# The sign of the Coulomb hole at large separation

## Conventions

Energies are in hartree and lengths in bohr. An atom with $N$ electrons and a fixed point nucleus of charge $Z$ is described by the nonrelativistic Coulomb Hamiltonian. Its correlated ground state $\Psi$ is a singlet S state of energy $E$. The ionisation energy is $I=E_+-E>0$, where $E_+$ is the ground-state energy with $N-1$ electrons. The charge left behind when one electron departs,

$$Q=Z-N+1,$$

is taken to be positive.

The reference is the restricted Hartree–Fock (HF) determinant in a complete basis, with doubly occupied real s orbitals ($1s^2$ or $1s^22s^2$). Its orbital energies are negative and distinct. The highest occupied orbital has the energy $\varepsilon_{\mathrm H}$.

The spin-summed pair density $P(\mathbf r_1,\mathbf r_2)$ is normalised to the number of pairs, $N(N-1)/2$. The **intracule** is the distribution of the distance $u$ between two electrons,

$$f(u)=\iint P(\mathbf r_1,\mathbf r_2)\,\delta\big(u-|\mathbf r_1-\mathbf r_2|\big)\,d^3r_1\,d^3r_2 ,$$

and the **Coulomb hole** is $\Delta f=f-f_{\mathrm{HF}}$, correlated minus Hartree–Fock. The sign $\simeq$ means that the ratio of the two sides tends to 1 at large distance.

## Problem 1. From radii to separations

(a) Find the integral of $\Delta f$. (b) Two electrons move independently in spherical clouds with bounded densities $n_1$, $n_2$ and radial distributions $D_i=4\pi r^2n_i$. Find the distribution of their separation.

**Solution.** (a) Integration over $u$ removes the delta function and leaves the number of pairs. That number is the same for both wave functions, so

$$\int_0^\infty\Delta f(u)\,du=0. \tag{1}$$

(b) Fix the radii $r_1$ and $r_2$. The cosine of the angle $\vartheta$ between the two position vectors is uniformly distributed on $[-1,1]$, with probability density $1/2$.

> **Predict.** Which separations can occur at these radii, and are they equally likely?

From $u^2=r_1^2+r_2^2-2r_1r_2\cos\vartheta$ follows $|d\cos\vartheta|=u\,du/(r_1r_2)$. The separation therefore has the probability density $u/(2r_1r_2)$ between $|r_1-r_2|$ and $r_1+r_2$. Averaging over the radii gives

$$f(u)=\frac u2\iint_{|r_1-r_2|\le u\le r_1+r_2}\frac{D_1(r_1)\,D_2(r_2)}{r_1r_2}\,dr_1\,dr_2. \tag{2}$$

Since $r_1+r_2\ge u$, at least one electron is at a radius of $u/2$ or more. The tail of the intracule is thus tied to the tails of the clouds.

## Problem 2. Two exponential clouds

Evaluate (2) for $D_1=4a^3r^2e^{-2ar}$ and $D_2=4b^3r^2e^{-2br}$, first with $b>a$ and then with $b=a$.

**Solution.** Put $s=r_1+r_2$ and $t=r_1-r_2$. Then $dr_1\,dr_2=\tfrac12\,ds\,dt$ and $r_1r_2=(s^2-t^2)/4$, and the region becomes $s\ge u$, $|t|\le u$:

$$f_{ab}(u)=a^3b^3u\int_u^\infty ds\int_{-u}^{u}dt\,(s^2-t^2)\,e^{-(a+b)s-(a-b)t}.$$

> **Predict.** For $b>a$, does the tail fall as $e^{-2au}$, as $e^{-(a+b)u}$ or as $e^{-2bu}$?

Both integrals are polynomials times exponentials, and integration by parts gives

$$f_{ab}=\frac{4a^4b^4}{(b^2-a^2)^2}\left[u^2\left(\frac{e^{-2au}}{a}+\frac{e^{-2bu}}{b}\right)-\frac{2u\,(e^{-2au}-e^{-2bu})}{b^2-a^2}\right]. \tag{3}$$

The more diffuse cloud sets the decay:

$$f_{ab}\simeq\frac{4a^3b^4}{(b^2-a^2)^2}\,u^2e^{-2au}.$$

For $b=a$ the integral over $t$ is $2us^2-\tfrac23u^3$, and the integral over $s$ then gives

$$f_{aa}=\frac{a^3}{6}\,u^2\,(3+6au+4a^2u^2)\,e^{-2au}\simeq\frac23\,a^5u^4e^{-2au}. \tag{4}$$

The exponential is the same, but the power has risen from $u^2$ to $u^4$. The reason shows on the edge $r_1+r_2=u$, where

$$2ar_1+2br_2=2au+2(b-a)r_2 .$$

For $b>a$ the last term keeps the second electron near the nucleus. For $b=a$ it vanishes, and every division of the distance $u$ between the two electrons has the same exponential weight.

## Problem 3. Two rules for tails

Let the first cloud have the tail $D_1\simeq A\,r^{2\nu}e^{-2\kappa r}$ with positive $A$, $\nu$ and $\kappa$. Find the tail of $f$ when (a) the second density is bounded by a constant times $e^{-2\lambda r}$ with $\lambda>\kappa$, and (b) the two clouds are identical.

**Solution.** (a) Place electron 1 at $\mathbf r_2+\mathbf u$ and integrate over the directions of $\mathbf u$:

$$f(u)=\int d^3r_2\,n_2(r_2)\oint d\Omega\;u^2\,n_1(|\mathbf r_2+\mathbf u|).$$

With $\theta$ the angle between $\mathbf r_2$ and $\mathbf u$, we have $r_1=u+r_2\cos\theta+O(1/u)$ at fixed $r_2$. Hence

$$u^2n_1(r_1)\simeq\frac{A}{4\pi}\,u^{2\nu}e^{-2\kappa u}\,e^{-2\kappa r_2\cos\theta}.$$

The average of the last factor over directions is $\sinh(2\kappa r_2)/(2\kappa r_2)$, so

$$f\simeq AM\,u^{2\nu}e^{-2\kappa u},\qquad M=\int_0^\infty D_2(r)\,\frac{\sinh 2\kappa r}{2\kappa r}\,dr. \tag{5}$$

Taking the limit under the integral needs a bound. Where $r_1\ge r_2$, we have $r_1\ge u/2$ and $|r_1-u|\le r_2$. The integrand divided by $u^{2\nu}e^{-2\kappa u}$ is then bounded by a constant times a power of $1+r_2$ times $e^{-2(\lambda-\kappa)r_2}$, and dominated convergence applies. Where $r_2>r_1$, we have $r_2>u/2$, and this region is suppressed by a further factor $e^{-(\lambda-\kappa)u}$, up to powers of $u$.

> **Predict.** What happens to $M$ if the second cloud has the same tail as the first?

(b) The integrand of $M$ then behaves as $r^{2\nu-1}$, so $M$ diverges and (5) does not apply. Return to (2). Configurations with one radius below a fixed bound contribute in the order $u^{2\nu}e^{-2\kappa u}$, by the expansion in (a). For the rest, insert the tail of both clouds and put $r_1=sx$, $r_2=s(1-x)$, with $dr_1\,dr_2=s\,ds\,dx$:

$$\frac{A^2u}{2}\int_u^\infty ds\;s^{4\nu-1}e^{-2\kappa s}\int_{|2x-1|\le u/s}[x(1-x)]^{2\nu-1}\,dx .$$

The exponential confines $s-u$ to values of order $1/\kappa$. Thus $u/s\to1$, and the inner integral tends to Euler's beta function $\mathrm B(2\nu,2\nu)$. The outer integral has the leading term $u^{4\nu-1}e^{-2\kappa u}/(2\kappa)$. Because $4\nu>2\nu$, this part outgrows the contribution of bounded radii, and

$$f\simeq\frac{A^2}{4\kappa}\,\mathrm B(2\nu,2\nu)\,u^{4\nu}e^{-2\kappa u}. \tag{6}$$

For the clouds of Problem 2, $\nu=1$, $\kappa=a$ and $A=4a^3$. With $M=b^4/(b^2-a^2)^2$ and $\mathrm B(2,2)=1/6$, rules (5) and (6) reproduce the tails of (3) and (4).

## Problem 4. The correlated intracule

Find the tail of $f$ for the state $\Psi$, whose electron density is $\rho$, from two premises.

- **(P1)** As $r_1\to\infty$, $\Psi$ becomes the product of a spherical amplitude $\chi(r_1)/r_1$ and the ground state of the ion, with the spins coupled to a singlet. The ion's ground state is an S state with density $n_+$.
- **(P2)** The electrons left behind are held more tightly than the departing one. For $r_1\ge r_2$, $P$ is bounded by a constant times $\rho(r_1)\,e^{-2\lambda r_2}$, where $2\lambda$ exceeds the decay constant of $\rho$.

**Solution.** Separate electron 1 in the Hamiltonian:

$$H=-\tfrac12\nabla_1^2-\frac Z{r_1}+\sum_{j=2}^N\frac1{r_{1j}}+H_+ .$$

On the product in (P1), the ion's Hamiltonian $H_+$ gives $E_+$. The repulsion tends to $(N-1)/r_1$, with corrections of order $r_1^{-2}$. Up to these corrections,

$$-\tfrac12\chi''-\frac Qr\,\chi=-I\chi. \tag{7}$$

> **Predict.** Which of $I$ and $Q$ fixes the exponential decay of $\chi$, and where does the other enter?

Try $\chi\propto r^\nu e^{-\kappa r}$, for which

$$\frac{\chi''}{\chi}=\kappa^2-\frac{2\kappa\nu}{r}+\frac{\nu(\nu-1)}{r^2}.$$

Matching the constant terms and the terms in $1/r$ in (7) gives

$$\kappa=\sqrt{2I},\qquad \nu=\frac Q\kappa. \tag{8}$$

Terms of order $r^{-2}$ are cancelled by a factor $1+c/r$ in $\chi$ with a suitable constant $c$. This factor adds $-\kappa c/r^2$ to the left side of (7) divided by $\chi$, and it changes neither $\kappa$ nor $\nu$. The radial density therefore has the tail $4\pi r^2\rho\simeq A\,r^{2\nu}e^{-2\kappa r}$ with a constant $A>0$.

By (P1), the pair density factorises when electron 1 is far away:

$$P(\mathbf r_1,\mathbf r_2)\simeq\tfrac12\,\rho(r_1)\,n_+(r_2).$$

The factor $\tfrac12$ follows from $\int P\,d^3r_2=\tfrac12(N-1)\rho(r_1)$, since $n_+$ holds $N-1$ electrons. The regions $r_1>r_2$ and $r_2>r_1$ contribute equally to $f$, which cancels this factor. Premise (P2) supplies the bound used in Problem 3(a), so

$$f\simeq AM\,u^{2\nu}e^{-2\kappa u},\qquad M=\int n_+(r)\,\frac{\sinh2\kappa r}{2\kappa r}\,d^3r>0. \tag{9}$$

## Problem 5. The Hartree–Fock intracule

Find the tails of the occupied canonical orbitals $\varphi_k$, and from them the tail of $f_{\mathrm{HF}}$.

**Solution.** The closed-shell HF equations are

$$\Big(-\tfrac12\nabla^2-\frac Zr+2\sum_lV_{ll}\Big)\varphi_k-\sum_lV_{kl}\,\varphi_l=\varepsilon_k\varphi_k ,$$

where $V_{kl}$ is the electrostatic potential of the product $\varphi_k\varphi_l$, and the sums run over the $N/2$ occupied orbitals. Each product is spherical. With $\chi_k=\sqrt{4\pi}\,r\varphi_k$, the shell theorem and orthonormality give

$$V_{kl}(r)=\frac{\delta_{kl}}{r}+\int_r^\infty\chi_k(r')\,\chi_l(r')\Big(\frac1{r'}-\frac1r\Big)dr'.$$

The integral decays with the exponential of $\varphi_k\varphi_l$. For $l\ne k$, the term $V_{kl}\varphi_l$ thus carries the exponential of $\varphi_k$ times that of $\varphi_l^2$, and it drops out of the leading behaviour of $\varphi_k$.

> **Predict.** The direct potential tends to $N/r$, which screens a neutral atom completely. What charge does the distant electron see?

The exchange term with $l=k$ contributes $-1/r$, so the potential tends to $(-Z+N-1)/r=-Q/r$. Each orbital obeys (7) at large $r$, with $-\varepsilon_k$ in place of $I$. The highest orbital decays most slowly:

$$\chi_{\mathrm H}^2\simeq A_0\,r^{2\nu_0}e^{-2\kappa_0r},\qquad\kappa_0=\sqrt{-2\varepsilon_{\mathrm H}},\qquad\nu_0=\frac Q{\kappa_0}. \tag{10}$$

The determinant has the density matrix $\gamma(1,2)=2\sum_k\varphi_k(1)\varphi_k(2)$ and the pair density $\tfrac12\gamma(1,1)\gamma(2,2)-\tfrac14\gamma(1,2)^2$, where 1 and 2 stand for the positions. Multiplied out, this is

$$P_{\mathrm{HF}}=\sum_k\varphi_k^2(1)\varphi_k^2(2)+\sum_{k\ne l}\Big[2\varphi_k^2(1)\varphi_l^2(2)-\varphi_k(1)\varphi_l(1)\,\varphi_k(2)\varphi_l(2)\Big].$$

Every term is a product of two spherical functions, so (2) applies term by term.

> **Predict.** Does rule (5) or rule (6) govern the tail?

There are three kinds of term.

1. The two electrons of the highest orbital occupy identical clouds. By (6) they contribute in the order $u^{4\nu_0}e^{-2\kappa_0u}$.
2. One electron in the highest orbital and one in an inner orbital contribute in the order $u^{2\nu_0}e^{-2\kappa_0u}$, by (5).
3. In the inner pair and in the exchange terms, both factors have a decay constant larger than $2\kappa_0$. Since $r_1+r_2\ge u$, so has their contribution to the intracule.

As $\nu_0>0$, the first kind dominates:

$$f_{\mathrm{HF}}\simeq\frac{A_0^2}{4\kappa_0}\,\mathrm B(2\nu_0,2\nu_0)\,u^{4\nu_0}e^{-2\kappa_0u}. \tag{11}$$

## Problem 6. The sign of the tail

(a) Find the sign of $\Delta f$ at large $u$. (b) Suppose that $\Delta f$ is negative on an interval next to $u=0$, the **primary hole**. Call a later negative interval, separated from it by positive values, a **secondary hole**. Decide when a secondary hole has to exist and whether it ends.

**Solution.** (a) Write $\Delta f=f_{\mathrm{HF}}\,(f/f_{\mathrm{HF}}-1)$. Dividing (9) by (11) gives

$$\frac f{f_{\mathrm{HF}}}\simeq T(u)=K\,u^{-p}e^{-\eta u}, \tag{12}$$

with

$$K=\frac{4\kappa_0AM}{A_0^2\,\mathrm B(2\nu_0,2\nu_0)}>0,\qquad p=4\nu_0-2\nu,\qquad\eta=2(\kappa-\kappa_0)=\frac{4(I+\varepsilon_{\mathrm H})}{\kappa+\kappa_0}.$$

The last form uses $\kappa^2-\kappa_0^2=2(I+\varepsilon_{\mathrm H})$.

> **Predict.** Do you need the value of $K$ to find the final sign? What decides when $\eta=0$?

An exponential outgrows every power. Whatever the positive constant $K$, the ratio tends to zero for $\eta>0$ and to infinity for $\eta<0$. For $\eta=0$ we have $\nu=\nu_0$ and $p=2\nu_0>0$, and the power takes the ratio to zero. Under the stated conventions and premises (P1) and (P2), there is therefore a distance $U$ such that for all $u>U$

$$\boxed{\;\Delta f(u)<0\ \text{ if }\ I\ge-\varepsilon_{\mathrm H},\qquad\Delta f(u)>0\ \text{ if }\ I<-\varepsilon_{\mathrm H}.\;} \tag{13}$$

(b) By the sum rule (1), a primary hole requires $\Delta f$ to be positive somewhere.

If $I\ge-\varepsilon_{\mathrm H}$, the positive values lie between the primary hole and the negative tail. The tail is then a secondary hole that extends to infinity, and $\Delta f$ changes sign at least twice.

If $I<-\varepsilon_{\mathrm H}$, the positive tail can balance the primary hole, so the sum rule does not require a secondary hole. Any secondary hole that does occur lies below $U$ and has finite range. In that event $\Delta f$ changes sign at least three times.

## Problem 7. A hole that closes

A model atom has $Q=1$ and the assumed energies $I$ = 0.3 hartree and $-\varepsilon_{\mathrm H}$ = 0.32 hartree. Assume also that $K$ makes the leading terms (9) and (11) equal at $u_1$ = 10 bohr. Find where the difference of these two leading terms is negative.

**Solution.** The difference is negative where $T<1$. Equations (8), (10) and (12) give $p$ = 2.42 and $\eta$ = −0.0508 bohr⁻¹. The logarithmic slope of $T$ is

$$\frac{d\ln T}{du}=-\frac pu-\eta. \tag{14}$$

> **Predict.** With $p>0$ and $\eta<0$, can $T$ fall although it tends to infinity?

It falls as long as the power dominates the slope, which is up to $u_{\min}=p/|\eta|$ = 47.6 bohr. The second derivative of $\ln T$ is $p/u^2>0$, so this is the single minimum. Since $u_1<u_{\min}$, $T$ drops below 1 at $u_1$ and returns to 1 at one further point $u_2$, given by

$$p\ln\frac{u_2}{u_1}=|\eta|\,(u_2-u_1).$$

The root beyond the minimum is $u_2$ = 133 bohr. In this model the difference of the leading terms is negative between $u_1$ and $u_2$ and positive beyond. A ratio that falls over a finite range of $u$ therefore does not establish a negative tail.

## Problem 8. What sets the sign of $I+\varepsilon_{\mathrm H}$

Express the criterion (13) through the correlation energies of atom and ion and the relaxation energy of the ion's orbitals.

**Solution.** By Koopmans' theorem, removing an electron from the highest orbital with all orbitals frozen gives a determinant of energy $E_{\mathrm{HF}}-\varepsilon_{\mathrm H}$. Reoptimising the orbitals lowers this by $E_{\mathrm{rel}}\ge0$, by the variational principle. The HF energy of the ion is thus

$$E^+_{\mathrm{HF}}=E_{\mathrm{HF}}-\varepsilon_{\mathrm H}-E_{\mathrm{rel}}.$$

Define the correlation energies by $E=E_{\mathrm{HF}}-|E_c|$ and $E_+=E^+_{\mathrm{HF}}-|E_c^+|$.

> **Predict.** Does relaxation favour a negative or a positive tail?

Subtracting $E$ from $E_+$ gives

$$I+\varepsilon_{\mathrm H}=\big(|E_c|-|E_c^+|\big)-E_{\mathrm{rel}}. \tag{15}$$

Relaxation lowers $I$ and favours a positive tail. The tail is negative when the correlation energy lost on ionisation is at least as large as the relaxation energy.

## Problem 9. A model of beryllium

Take a beryllium-like model atom with $Z$ = 4, $N$ = 4 and the reference $1s^22s^2$. Its assumed energies are $I$ = 0.343 hartree and $-\varepsilon_{\mathrm H}$ = 0.309 hartree. Assume (P1), (P2) and a primary hole. (a) Find the tails of both intracules. (b) Find how $T$ changes between 10 and 20 bohr. (c) Describe the Coulomb hole at large separation.

**Solution.** (a) Here $Q$ = 1. Equations (8) to (11) give the following values.

| Quantity | Correlated | Hartree–Fock |
|---|---|---|
| $\kappa$ or $\kappa_0$, in bohr⁻¹ | 0.828 | 0.786 |
| $\nu$ or $\nu_0$ | 1.21 | 1.27 |
| Decay constant of the intracule, $2\kappa$ or $2\kappa_0$, in bohr⁻¹ | 1.657 | 1.572 |
| Power of $u$ in the intracule, $2\nu$ or $4\nu_0$ | 2.41 | 5.09 |

The ratio (12) has $\eta$ = 0.0842 bohr⁻¹ and $p$ = 2.67.

> **Predict.** Both $\eta$ and $p$ are positive, so both factors in $T$ fall. Which falls more between the two distances?

(b) The constant $K$ cancels between the two distances. The power supplies a factor 0.157 and the exponential a factor 0.431, so $T$ is multiplied by 0.0675. The power accounts for the larger part of the fall. By (14), the exponential contributes more to the slope beyond $p/\eta$ = 31.7 bohr.

(c) The model has $I+\varepsilon_{\mathrm H}$ = 0.034 hartree, or 0.93 eV. By (15), the correlation energy lost on ionisation exceeds the relaxation energy by this amount. Since $I>-\varepsilon_{\mathrm H}$, the correlated intracule decays faster than the Hartree–Fock one, and $\Delta f/f_{\mathrm{HF}}\to-1$.

The separation $u$ runs upward from 10 bohr in the figure, which shows $T$ divided by its starting value for the beryllium model ($p$ = 2.67, $\eta$ = 0.0842 bohr⁻¹) and for the model of Problem 7 ($p$ = 2.42, $\eta$ = −0.0508 bohr⁻¹). Both curves fall at first, and the sign of $\eta$ decides how they end. The beryllium curve keeps falling, while the other turns at $u_{\min}$ = 47.6 bohr and regains its starting value at $u_2$ = 133 bohr, where the hole of that model closes.

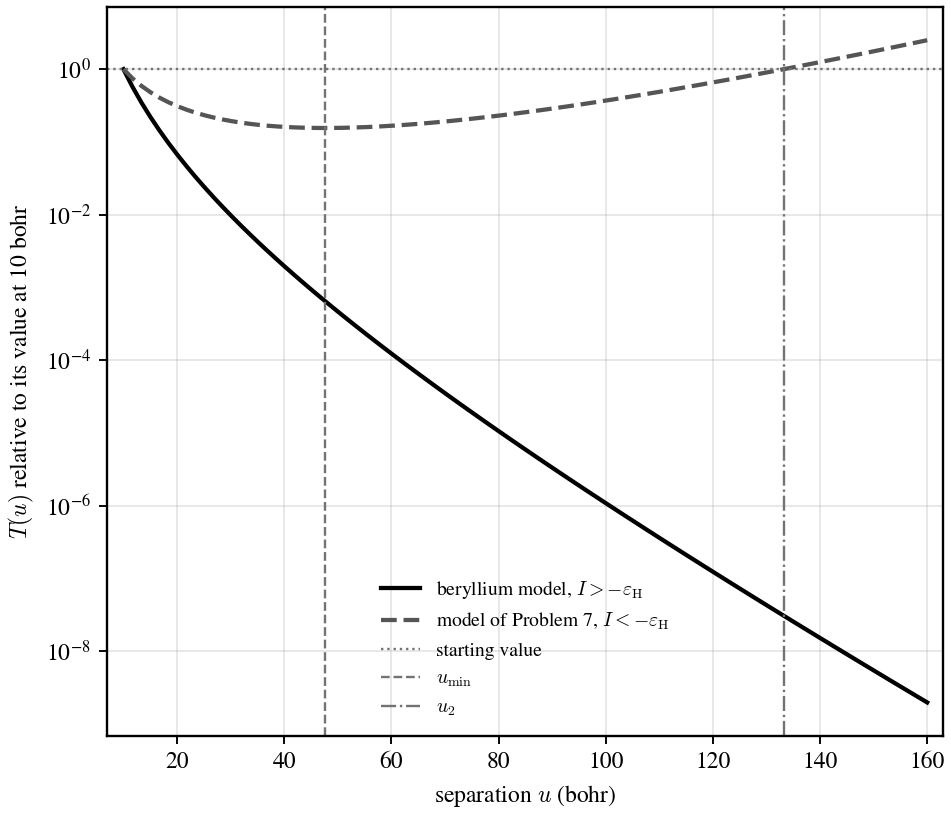

The Coulomb hole of the beryllium model therefore ends **negative**. It starts with the primary hole, becomes positive at intermediate separations as the sum rule requires, and passes into a secondary hole that extends to infinite separation.